Zero-field splitting and sublevel rates of a ³MLCT state

RESULT

Let the lowest triplet T₁ of a square-planar complex be the metal-to-ligand charge-transfer (MLCT) configuration ³(d₁π*), with d₁ = d_yz and with z normal to the molecular plane. Let the triplets ³(d₂π*) and ³(d₃π*), with d₂ = d_zx and d₃ = d_xy, lie at Δ₂ and Δ₃ above it, where 0 < Δ₂ < Δ₃. Let each singlet lie an exchange gap K > 0 above its triplet. The spin–orbit constant ζ > 0 of the metal and the metal amplitude c_d of the three donor orbitals define the coupling

V = ζc_d²/2.

The sublevels of T₁ are labelled x, y and z by the axis along which their spin projection vanishes at V = 0. Under premises 1 to 4 below, their shifts to second order in V are

E_x = −V²[1/Δ₂ + 1/Δ₃],
E_y = −V²[1/Δ₂ + 1/(Δ₃ + K)],
E_z = −V²[1/(Δ₂ + K) + 1/Δ₃].   (1)

Their radiative rates to the same order are

k_x = 0,
k_y = [V/(Δ₃ + K)]² Γ₃,
k_z = [V/(Δ₂ + K)]² Γ₂.   (2)

Here Γ_a is the radiative rate of the singlet ¹(d_aπ*), with transition dipole μ_a to the ground state, evaluated at the angular frequency ω of the triplet emission:

Γ_a = ω³|μ_a|²/(3πε₀ħc³).   (3)

Equations (1) and (2) are the leading terms for V ≪ Δ₂. The order E_x < E_y < E_z and the darkness of the lowest sublevel, k_x = 0, hold in the model to all orders in V.

PROBLEM

Represent Pt(ppy)(acac), where ppy is 2-phenylpyridinate and acac is acetylacetonate, by a square-planar model with large d splittings and the following premises.

1. The states are a closed-shell singlet ground state and the twelve states made by promoting one electron from d₁, d₂ or d₃ into a single ligand orbital π*. The spin-free Hamiltonian is diagonal in these states, and K is the same for the three configurations.

2. Each donor orbital is real and consists of the named platinum orbital, with amplitude c_d, and a ligand part. The orbital π* has no amplitude on platinum. The molecular plane is a mirror plane, under which π* is odd.

3. The spin-dependent Hamiltonian is the one-electron operator ζ l·s on platinum, with l and s in units of ħ. It contains no spin–spin term and no external field.

4. Emission is by electric-dipole transitions into vacuum. The three sublevels are given the same photon energy ħω = E_T.

5. The excited population is confined to the three sublevels and keeps a Boltzmann distribution among them while it decays. Each sublevel has the same nonradiative rate k_nr, independent of temperature.

All of the following parameters are assumed, so the numerical results belong to the model and are not measured properties of the compound.

Spin–orbit constant: ζ = 0.5 eV
Metal weight of each donor orbital: c_d² = 0.3
Configuration energies: Δ₂ = 1.0 eV and Δ₃ = 1.5 eV
Exchange gap: K = 0.4 eV
Photon energy: E_T = 2.5 eV
Singlet transition dipoles: |μ₂| = 4 D and |μ₃| = 1 D (D stands for debye)
Nonradiative rate: k_nr = 10⁴ s⁻¹

(a) Derive the sublevel shifts and find the zero-field splittings to second order in V.

(b) Find the radiative rates and polarisations of the sublevels. Find how the total splitting and k_z change when Δ₂ and Δ₃ are doubled.

(c) Solve the model to all orders in V and compare with (a) and (b).

(d) Using the values from (c), find the decay time and the emission quantum yield at 2, 5, 20 and 300 K.

SOLUTION

The spin–orbit matrix

Identify the axes x, y, z with the indices 1, 2, 3. The orbitals d₁, d₂, d₃ have the angular forms yz, zx, xy with a common normalisation. Applying l = −i r × ∇ gives

l_z(yz) = −i zx,   l_y(yz) = i xy,   l_x(zx) = −i xy.

The function l_x(yz) = −i(y² − z²) is orthogonal to all three orbitals, as are its cyclic counterparts. Within the set, the matrix elements between the platinum orbitals are therefore

⟨a|l_n|b⟩ = iε_nab,

where ε is the Levi-Civita symbol. Each donor orbital contributes a factor c_d to a matrix element, and s = σ/2 in terms of the Pauli matrices. The operator for one electron is thus ζc_d² l·σ/2 = V l·σ.

An excited configuration has one vacancy among the six donor spin orbitals. In the basis of vacancies, a traceless one-electron matrix becomes the negative of its complex conjugate. Labelling each vacancy by the spin of the five remaining electrons amounts to a time reversal, which undoes the complex conjugation because l·σ is even under time reversal. The hole therefore has

H_so = −V l·σ,   (4)

with σ acting on the hole spin. By premises 2 and 3 the operator does not act on the π* electron, and it does not connect the ground state with the excited states.

Let |S⟩ be the singlet of the hole spin and the π* spin, and define |n⟩ = σ_n|S⟩ for n = x, y, z. These three states are orthonormal and orthogonal to |S⟩, so they span the triplet. The component of the total spin along n commutes with σ_n and annihilates |S⟩, so |n⟩ has zero spin projection along n. The product rule of the Pauli matrices gives

σ_n|q⟩ = δ_nq|S⟩ + i Σ_p ε_nqp|p⟩.

Write |a,q⟩ for the triplet component q with the hole in d_a, and |a,S⟩ for the corresponding singlet. Inserting the orbital and spin elements in (4), and using Σ_n ε_nab ε_nqp = δ_aq δ_bp − δ_ap δ_bq, gives

⟨a,p|H_so|b,q⟩ = V(δ_aq δ_bp − δ_ap δ_bq),
⟨a,S|H_so|b,q⟩ = −iVε_qab.   (5)

The elements between two singlets vanish, since ⟨S|σ_n|S⟩ = 0.

By (5) the twelve states fall into four uncoupled blocks of three. The phases in the following bases make every off-diagonal element within a block equal to −V. The diagonal elements (e₁, e₂, e₃) are measured from the unperturbed T₁.

Block x: basis |1,x⟩, |2,y⟩, |3,z⟩; diagonal (0, Δ₂, Δ₃)
Block y: basis |1,y⟩, −|2,x⟩, i|3,S⟩; diagonal (0, Δ₂, Δ₃ + K)
Block z: basis |1,z⟩, −i|2,S⟩, −|3,x⟩; diagonal (0, Δ₂ + K, Δ₃)
Block S: basis |1,S⟩, −i|2,z⟩, i|3,y⟩; diagonal (K, Δ₂, Δ₃)

Every block thus has the matrix

M_ab = (e_a + V)δ_ab − V.   (6)

Each of the blocks x, y and z contains one sublevel of T₁.

(a) Shifts and splittings

For e₁ = 0, nondegenerate perturbation theory applied to (6) gives the lowest eigenvalue

E = −V²(1/e₂ + 1/e₃) − 2[V³/(e₂e₃)] + O(V⁴).   (7)

The cubic term comes from the two closed paths 1 → 2 → 3 → 1 and 1 → 3 → 2 → 1, each of which contributes (−V)³/(e₂e₃). Inserting the diagonals of blocks x, y and z in the quadratic term proves (1).

The heights of the upper sublevels above the lowest follow by subtraction:

δ_y = E_y − E_x = KV²/[Δ₃(Δ₃ + K)],
δ_z = E_z − E_x = KV²/[Δ₂(Δ₂ + K)].   (8)

Both are positive, and δ_z > δ_y because Δ₂ < Δ₃, so δ_z is the total zero-field splitting. At K = 0 the three blocks are identical and the splitting vanishes for any V.

With the data,

V = ½ × 0.5 eV × 0.3 = 0.0750 eV,
V² = 0.005625 eV²,
Δ₂ + K = 1.40 eV,   Δ₃ + K = 1.90 eV.

The expansion parameter is V/Δ₂ = 0.0750. Equation (1) gives

E_x = −9.375 meV,   E_y = −8.586 meV,   E_z = −7.768 meV.

The splittings (8) are

δ_y = (0.4 eV × 0.005625 eV²)/(1.5 eV × 1.90 eV) = 0.789 meV,
δ_z = (0.4 eV × 0.005625 eV²)/(1.0 eV × 1.40 eV) = 1.61 meV.

Divided by hc, they correspond to the wavenumbers 6.37 cm⁻¹ and 13.0 cm⁻¹.

(b) Radiative rates

The electric-dipole operator does not act on spin, so the transition dipole from a sublevel to the singlet ground state is carried by the singlet part of that sublevel. Block x contains no singlet, which gives k_x = 0 for any V. Block y contains the single singlet ¹(d₃π*), and block z contains the single singlet ¹(d₂π*). The singlet ¹(d₁π*) belongs to block S and lends no intensity to T₁.

A sublevel with weight w of the singlet ¹(d_aπ*) has the squared transition dipole w|μ_a|². The Einstein formula for spontaneous electric-dipole emission at frequency ω then gives

k_y = w_yΓ₃,   k_z = w_zΓ₂,   (9)

with Γ_a as in (3). To first order, the amplitude of basis state a = 2 or 3 in the lowest eigenvector of (6) is (−V)/(0 − e_a) = V/e_a. Hence

w_y = [V/(Δ₃ + K)]²,   w_z = [V/(Δ₂ + K)]²,

which proves (2). The unperturbed singlet emits at its own energy E_T + Δ_a + K, with a rate A_a. Since the rate is proportional to the cube of the frequency, the rate that enters (2) is

Γ_a = A_a [E_T/(E_T + Δ_a + K)]³.

Under reflection in the molecular plane, d₂ and π* are odd and d₃ is even. The state ¹(d₂π*) is therefore even, like the ground state, and ¹(d₃π*) is odd. Sublevel z consequently emits with its dipole in the molecular plane, and sublevel y with its dipole along the normal.

The data give ω = E_T/ħ = 3.80 × 10¹⁵ s⁻¹, |μ₂| = 1.33 × 10⁻²⁹ C m and |μ₃| = 3.34 × 10⁻³⁰ C m. Equation (3) then yields

Γ₂ = 4.11 × 10⁷ s⁻¹,   Γ₃ = 2.57 × 10⁶ s⁻¹,

and the sublevel rates are

k_y = 0.00156 × 2.57 × 10⁶ s⁻¹ = 4010 s⁻¹,
k_z = 0.00287 × 4.11 × 10⁷ s⁻¹ = 1.18 × 10⁵ s⁻¹.

The radiative lifetimes are 1/k_y = 250 µs and 1/k_z = 8.47 µs.

Eliminating V² between (2) and (8) links the rate of the top sublevel to the total splitting:

k_z = Γ₂ δ_z Δ₂/[K(Δ₂ + K)].

At this order both δ_z and k_z are proportional to ζ²c_d⁴, both fall as Δ₂ grows, and neither depends on Δ₃. Doubling the d splittings at fixed V, K, ω and dipoles multiplies δ_z by (Δ₂ + K)/[2(2Δ₂ + K)] = 0.292 and multiplies k_z by [(Δ₂ + K)/(2Δ₂ + K)]² = 0.340.

(c) Solution to all orders in V

For an eigenvector u of (6), the eigenvalue equation reads

(e_a + V − E)u_a = V(u₁ + u₂ + u₃).

For E below the smallest of the values e_a + V, the components are thus proportional to 1/(e_a + V − E). Summing them gives the secular equation

f(E) = Σ_a V/(e_a + V − E) = 1.   (10)

On this interval f rises monotonically from 0 to infinity, so each block has one eigenvalue there, its lowest. For blocks x, y and z this root is negative, because f(0) > 1. The weight of basis state a in the normalised eigenvector is

w_a = (e_a + V − E)⁻² / Σ_b (e_b + V − E)⁻².   (11)

Raising one diagonal element from e to e + K lowers f(E) by

KV/[(e + V − E)(e + K + V − E)]

and so moves the root upward. This reduction is larger for smaller e. Blocks y, z and S arise from block x by raising the elements Δ₃, Δ₂ and 0 respectively. It follows that E_x < E_y < E_z for any V > 0, and that the lowest root of block S lies above E_z. The remaining eigenvalues are not below V, so the dark sublevel is the lowest of all twelve excited states.

Solving (10) with the data gives

E_x = −9.885 meV,   E_y = −8.986 meV,   E_z = −8.143 meV.

The singlet weights follow from (11), with a = 3 in block y and a = 2 in block z, and the rates follow from (9).

Quantity | Leading order | All orders
δ_y in meV | 0.789 | 0.899
δ_z in meV | 1.61 | 1.74
δ_y/hc in cm⁻¹ | 6.37 | 7.25
δ_z/hc in cm⁻¹ | 13.0 | 14.0
w_y | 0.00156 | 0.00178
w_z | 0.00287 | 0.00312
k_x in s⁻¹ | 0 | 0
k_y in s⁻¹ | 4010 | 4570
k_z in s⁻¹ | 1.18 × 10⁵ | 1.29 × 10⁵

The all-order splittings exceed those of (8) by 14 % for δ_y and 8.4 % for δ_z. The cubic term of (7) accounts for most of each difference. It multiplies δ_y by 1 + 2(V/Δ₂) and δ_z by 1 + 2(V/Δ₃), which gives 0.908 meV and 1.77 meV.

The all-order splittings δ_y and δ_z are compared in the figure with their second- and third-order approximations as ζ varies, at fixed c_d² = 0.3, Δ₂ = 1.0 eV, Δ₃ = 1.5 eV and K = 0.4 eV. The second-order result (8) grows as ζ² and falls increasingly below the all-order values as the coupling strengthens. Including the cubic term removes most of the difference at the assumed ζ = 0.5 eV, marked by the vertical line, but overshoots by an amount that grows with ζ.

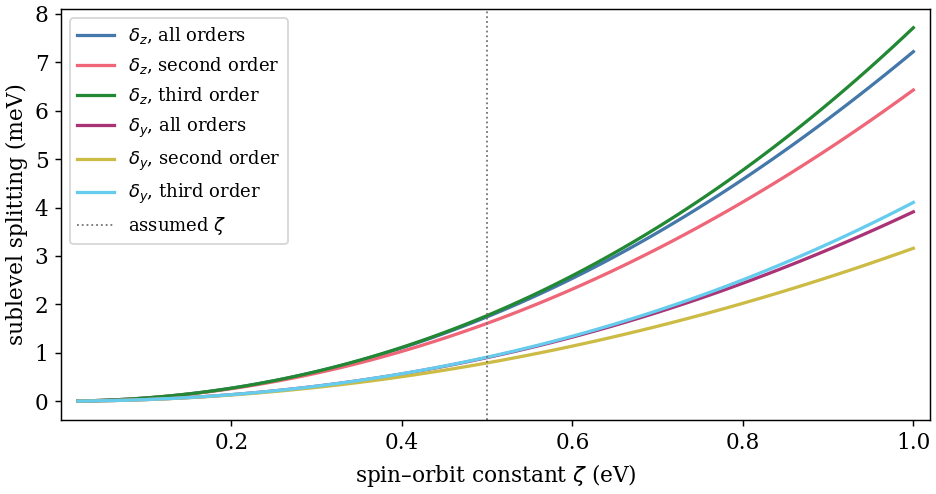

(d) Decay time and quantum yield

By premise 5 the fractional populations of sublevels x, y and z at temperature T are in the ratio 1 : exp(−δ_y/k_BT) : exp(−δ_z/k_BT), where k_B is the Boltzmann constant. The mean radiative rate is then

k_r = [k_y exp(−δ_y/k_BT) + k_z exp(−δ_z/k_BT)] / [1 + exp(−δ_y/k_BT) + exp(−δ_z/k_BT)].   (12)

Transfer among the sublevels conserves the total population N, so dN/dt = −(k_r + k_nr)N. The decay is a single exponential with time constant τ. Integrating the photon emission rate k_rN over time gives the yield Φ per triplet formed:

τ = 1/(k_r + k_nr),   Φ = k_r/(k_r + k_nr).

The all-order splittings correspond to δ_y/k_B = 10.4 K and δ_z/k_B = 20.2 K. With the all-order rates, (12) gives the following values.

T in K | k_r in s⁻¹ | τ in µs | Φ
2 | 29.8 | 99.7 | 0.00297
5 | 2470 | 80.2 | 0.198
20 | 2.53 × 10⁴ | 28.3 | 0.717
300 | 4.29 × 10⁴ | 18.9 | 0.811

As T → 0 the population collects in the dark sublevel, so Φ tends to zero and τ tends to 1/k_nr = 100 µs. For k_BT ≫ δ_z the three populations become equal, and k_r tends to (k_y + k_z)/3 = 4.44 × 10⁴ s⁻¹. At 300 K the mean radiative rate is 96.8 % of this limit, and sublevel z supplies 96.5 % of the emitted photons.